# Core polarisation and the dipole operator of a valence electron

**Conventions.** Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in $a_0$, energies in $E_h$ and polarisabilities in $a_0^3$. The nucleus, of charge $Z$, is fixed at the origin. The valence electron is at $\mathbf r$, the $N_c=Z-1$ core electrons are at $\mathbf r_i$, and $\mathbf R=\sum_i\mathbf r_i$. The dipole operator is written as the position sum $\mathbf D=\mathbf r+\mathbf R$; the electric dipole moment is $-\mathbf D$.

**Premises.** The core has a closed-shell $^1S$ ground state $|0\rangle$ and excited states $|n\rangle$ at energies $\omega_n>0$ above it. The valence electron stays outside the core, $r>r_i$, so exchange between the two is dropped and product states $|v\rangle|n\rangle$ are used. Sums over $n$ include the continuum.

## Problem 1. The core–valence interaction

(a) Separate the repulsion between valence and core electrons into a central part and a remainder $V$, and find the dipole part of $V$. (b) Show that, to first order in $V$, the dipole part alone can change the matrix elements of $\mathbf D$ between states with the core in $|0\rangle$.

**Solution.** (a) For $r>r_i$,

$$\frac{1}{|\mathbf r-\mathbf r_i|}=\frac1r+\frac{\mathbf r\cdot\mathbf r_i}{r^3}+\dots$$

Summed over the core, the first term gives $N_c/r$. With the nuclear attraction $-Z/r$ it leaves $-1/r$, which belongs to the valence Hamiltonian with orbitals $|v\rangle$ and energies $\varepsilon_v$. The remainder is $V=\sum_{l\ge1}V_l$, with

$$V_1=\frac{\mathbf r\cdot\mathbf R}{r^3}.$$

(b) The core part of $V_l$ is a tensor of rank $l$, so it takes $|0\rangle$, which has $L=0$, to states with $L=l$.

- The operator $\mathbf r$ leaves the core state unchanged. Its first-order correction therefore needs $\langle0|V_l|0\rangle$, which vanishes for $l\ge1$.
- The operator $\mathbf R$ connects $|0\rangle$ to states with $L=1$. Its first-order correction therefore needs $l=1$.

Hence the whole first-order correction comes from $\mathbf R$ combined with $V_1$.

## Problem 2. The core polarisability

A field $F\cos\omega t$ along $z$ adds $F R_z\cos\omega t$ to the core Hamiltonian. (a) Find the polarisability $\alpha_c(\omega)$ from the steady first-order response. (b) For $0<\omega<\omega_1$, where $\omega_1$ is the lowest dipole-allowed core excitation, bound $\alpha_c(\omega)$ by $\alpha_c(0)$.

**Solution.** (a) With the ground-state energy set to zero, the first-order amplitudes obey

$$i\dot c_n=\omega_nc_n+F\cos\omega t\,\langle n|R_z|0\rangle .$$

The steady solution is

$$c_n=-\frac F2\langle n|R_z|0\rangle\left[\frac{e^{-i\omega t}}{\omega_n-\omega}+\frac{e^{i\omega t}}{\omega_n+\omega}\right].$$

The mean position sum is $\langle R_z\rangle=2\,\mathrm{Re}\sum_n\langle0|R_z|n\rangle c_n$. The induced moment is $-\langle R_z\rangle=\alpha_c(\omega)F\cos\omega t$, so

$$\alpha_c(\omega)=\sum_n\frac{2\omega_n|\langle n|R_z|0\rangle|^2}{\omega_n^2-\omega^2}.$$

(b) Each term equals its static value times $1/(1-\omega^2/\omega_n^2)$. This factor is at least 1 and at most $1/(1-\omega^2/\omega_1^2)$. All static terms are non-negative, hence

$$\alpha_c(0)\le\alpha_c(\omega)\le\frac{\alpha_c(0)}{1-\omega^2/\omega_1^2}.$$

Replacing $\alpha_c(\omega)$ by $\alpha_c(0)$ is thus an error of at most a fraction $\eta$ of $\alpha_c(0)$ if $\omega/\omega_1\le\sqrt{\eta/(1+\eta)}$. For a tolerance of 1 percent this ratio is 0.0995.

## Problem 3. The effective dipole operator

Find the amplitude of the valence transition $v\to w$, with the core in $|0\rangle$ before and after, to first order in $V$. Let $\omega=\varepsilon_w-\varepsilon_v$ and $|\omega|<\omega_1$.

**Solution.** By Problem 1, the correction to $\langle w|r_j|v\rangle$ is the first-order matrix element of $R_j$. Two time orders contribute.

*Interaction first.* $V_1$ takes $|v\rangle|0\rangle$ to $|w\rangle|n\rangle$, and $R_j$ then returns the core to $|0\rangle$. The energy denominator is $\varepsilon_v-\varepsilon_w-\omega_n=-(\omega_n+\omega)$.

*Dipole operator first.* $R_j$ takes $|v\rangle|0\rangle$ to $|v\rangle|n\rangle$, and $V_1$ then leads to $|w\rangle|0\rangle$. The denominator, from the correction to the final state, is $\varepsilon_w-\varepsilon_v-\omega_n=-(\omega_n-\omega)$.

Together they give

$$-\sum_{n,k}\left[\frac{\langle0|R_j|n\rangle\langle n|R_k|0\rangle}{\omega_n+\omega}+\frac{\langle0|R_k|n\rangle\langle n|R_j|0\rangle}{\omega_n-\omega}\right]\left\langle w\left|\frac{r_k}{r^3}\right|v\right\rangle .$$

The core ground state is spherical. Summed over the magnetic substates of a level, each product of core matrix elements is therefore $\delta_{jk}$ times the sum of $|\langle n|R_z|0\rangle|^2$. The two fractions add to $2\omega_n/(\omega_n^2-\omega^2)$, and the sum is the polarisability of Problem 2:

$$\boxed{\;\mathbf r\;\longrightarrow\;\mathbf r_{\rm eff}=\mathbf r\left(1-\frac{\alpha_c(\omega)}{r^3}\right)\;}$$

The polarisability is taken at the transition frequency. It is even in $\omega$, so absorption and emission have the same correction. The minus sign means that the valence electron repels the core electrons: their displacement is opposite to $\mathbf r$.

## Problem 4. When is the amplitude reduced?

Let $P_v(r)$ and $P_w(r)$ be real radial functions, with $\int P^2dr=1$. The correction is derived for an electron outside the core, so a model cut-off is adopted: the term $\alpha_c/r^3$ acts for $r>r_c$ and is set to zero for $r<r_c$. Find the factor by which the amplitude changes, and a sufficient condition for a reduction.

**Solution.** The operators $\mathbf r$ and $\mathbf r/r^3$ have the same angular part, so the angular integrals cancel in the ratio. The amplitude is multiplied by $1-\delta$, with

$$\delta=\alpha_c(\omega)\,\frac{\displaystyle\int_{r_c}^\infty P_wP_v\,r^{-2}\,dr}{\displaystyle\int_0^\infty P_wP_v\,r\,dr}.$$

The line strength, which is quadratic in the amplitude, is multiplied by $(1-\delta)^2$.

Let $\alpha_c(\omega)>0$. If the two integrals have opposite signs, $\delta<0$ and the amplitude grows in magnitude. A reduction is thus a property of the orbitals as well as of the operator. A sufficient condition is that $P_wP_v$ has one sign at all $r>0$ and that $r_c^3>\alpha_c(\omega)$. Then $0<\alpha_c/r^3<1$ throughout $r>r_c$, so the numerator, including $\alpha_c$, is a positive fraction of the denominator, and $0<\delta<1$.

## Problem 5. A closed form for an s–p line

Take the nodeless model functions $P_\nu\propto r^{\nu}e^{-r/\nu}$, with $\nu=\nu_s$ for the s orbital and $\nu=\nu_p$ for the p orbital, and $\nu_s+\nu_p>1$. (a) Relate $\nu$ to the binding energy $B$. (b) Evaluate $\delta$.

**Solution.** (a) Differentiating twice,

$$\frac{P_\nu''}{P_\nu}=\frac1{\nu^2}-\frac2r+\frac{\nu(\nu-1)}{r^2}.$$

This is the radial equation for the potential $-1/r+\nu(\nu-1)/(2r^2)$ at energy $-1/(2\nu^2)$. The model keeps the Coulomb tail of the singly charged core and replaces the centrifugal coefficient $l(l+1)$ by $\nu(\nu-1)$. Hence $\nu=1/\sqrt{2B}$, with $B$ in $E_h$.

(b) Put $\sigma=\nu_s+\nu_p$ and $\kappa=1/\nu_s+1/\nu_p$. The product of the functions is proportional to $r^\sigma e^{-\kappa r}$, and normalisation cancels in $\delta$. The integrals are

$$\int_0^\infty r^{\sigma+1}e^{-\kappa r}dr=\frac{\Gamma(\sigma+2)}{\kappa^{\sigma+2}},\qquad
\int_{r_c}^\infty r^{\sigma-2}e^{-\kappa r}dr=\frac{\Gamma(\sigma-1,\kappa r_c)}{\kappa^{\sigma-1}},$$

where $\Gamma(a,x)=\int_x^\infty t^{a-1}e^{-t}dt$. Therefore

$$\delta=\alpha_c(\omega)\,\kappa^3\,\frac{\Gamma(\sigma-1,\kappa r_c)}{\Gamma(\sigma+2)}.$$

## Problem 6. Model resonance lines of Cu and Ag

Apply the result to model atoms for the resonance lines $4s\to4p$ of Cu, outside a $3d^{10}$ core, and $5s\to5p$ of Ag, outside a $4d^{10}$ core. All parameters in this table are assumed:

| Assumed parameter | Cu model | Ag model |
|---|---|---|
| s binding energy $B_s$ (eV) | 7.7 | 7.6 |
| p binding energy $B_p$ (eV) | 3.9 | 3.9 |
| static core polarisability $\alpha_c(0)$ ($a_0^3$) | 6 | 9 |
| cut-off radius $r_c$ ($a_0$) | 2 | 2.2 |
| lowest dipole-allowed core excitation $\omega_1$ (eV) | 9 | 10 |

Find the change of the amplitude and of the line strength with $\alpha_c(0)$, and decide whether the static value is guaranteed to meet the tolerance of Problem 2.

**Solution.** The transition energy is $\omega=B_s-B_p$. Problem 5 gives $\nu_s$, $\nu_p$ and the static $\delta$. Problem 2 gives the largest polarisability allowed at $\omega$, and $\delta$ is proportional to it.

| Result of the model | Cu model | Ag model |
|---|---|---|
| $\omega$ (eV) | 3.80 | 3.70 |
| $\nu_s$ | 1.33 | 1.34 |
| $\nu_p$ | 1.87 | 1.87 |
| $\delta$ with $\alpha_c(0)$ | 0.139 | 0.174 |
| line-strength factor with $\alpha_c(0)$ | 0.741 | 0.682 |
| $\omega/\omega_1$ | 0.422 | 0.370 |
| upper bound of $\delta$ at $\omega$ | 0.170 | 0.202 |
| lower bound of line-strength factor at $\omega$ | 0.690 | 0.637 |

*Sign.* The model functions have no nodes, and $r_c^3$ exceeds even the upper bound of $\alpha_c(\omega)$ in both models. By Problem 4 both amplitudes are reduced. With the static polarisability the reduction is 13.9 percent for the Cu model and 17.4 percent for the Ag model.

The cut-off radius $r_c$ is varied in the plot of the line-strength factor $(1-\delta)^2$, with the binding energies and static core polarisabilities of each model held at their tabulated values. Both factors rise towards 1 as $r_c$ grows, and the Ag curve stays below the Cu curve. The vertical lines mark the adopted cut-offs, 2 $a_0$ for Cu and 2.2 $a_0$ for Ag, where the factors still depend visibly on this choice.

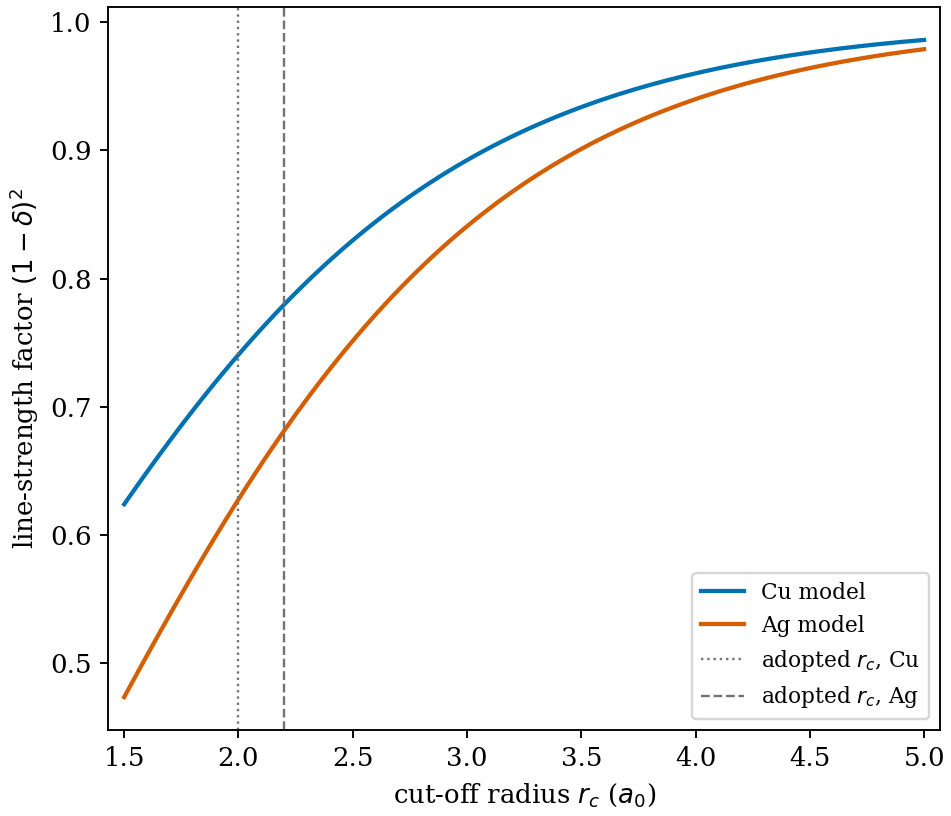

*Static or dynamic.* Both ratios $\omega/\omega_1$ exceed the limit 0.0995, so the tolerance of 1 percent is not guaranteed. The dynamic polarisability can exceed the static one by up to 21.7 percent in the Cu model and 15.9 percent in the Ag model. The line-strength factor at the transition frequency lies between the two values in the table.

*Emission rate.* The spontaneous rate is proportional to $\omega^3$ times the line strength. At fixed transition energy and fixed orbitals, core polarisation therefore multiplies the rate of each model line by the same factor $(1-\delta)^2$.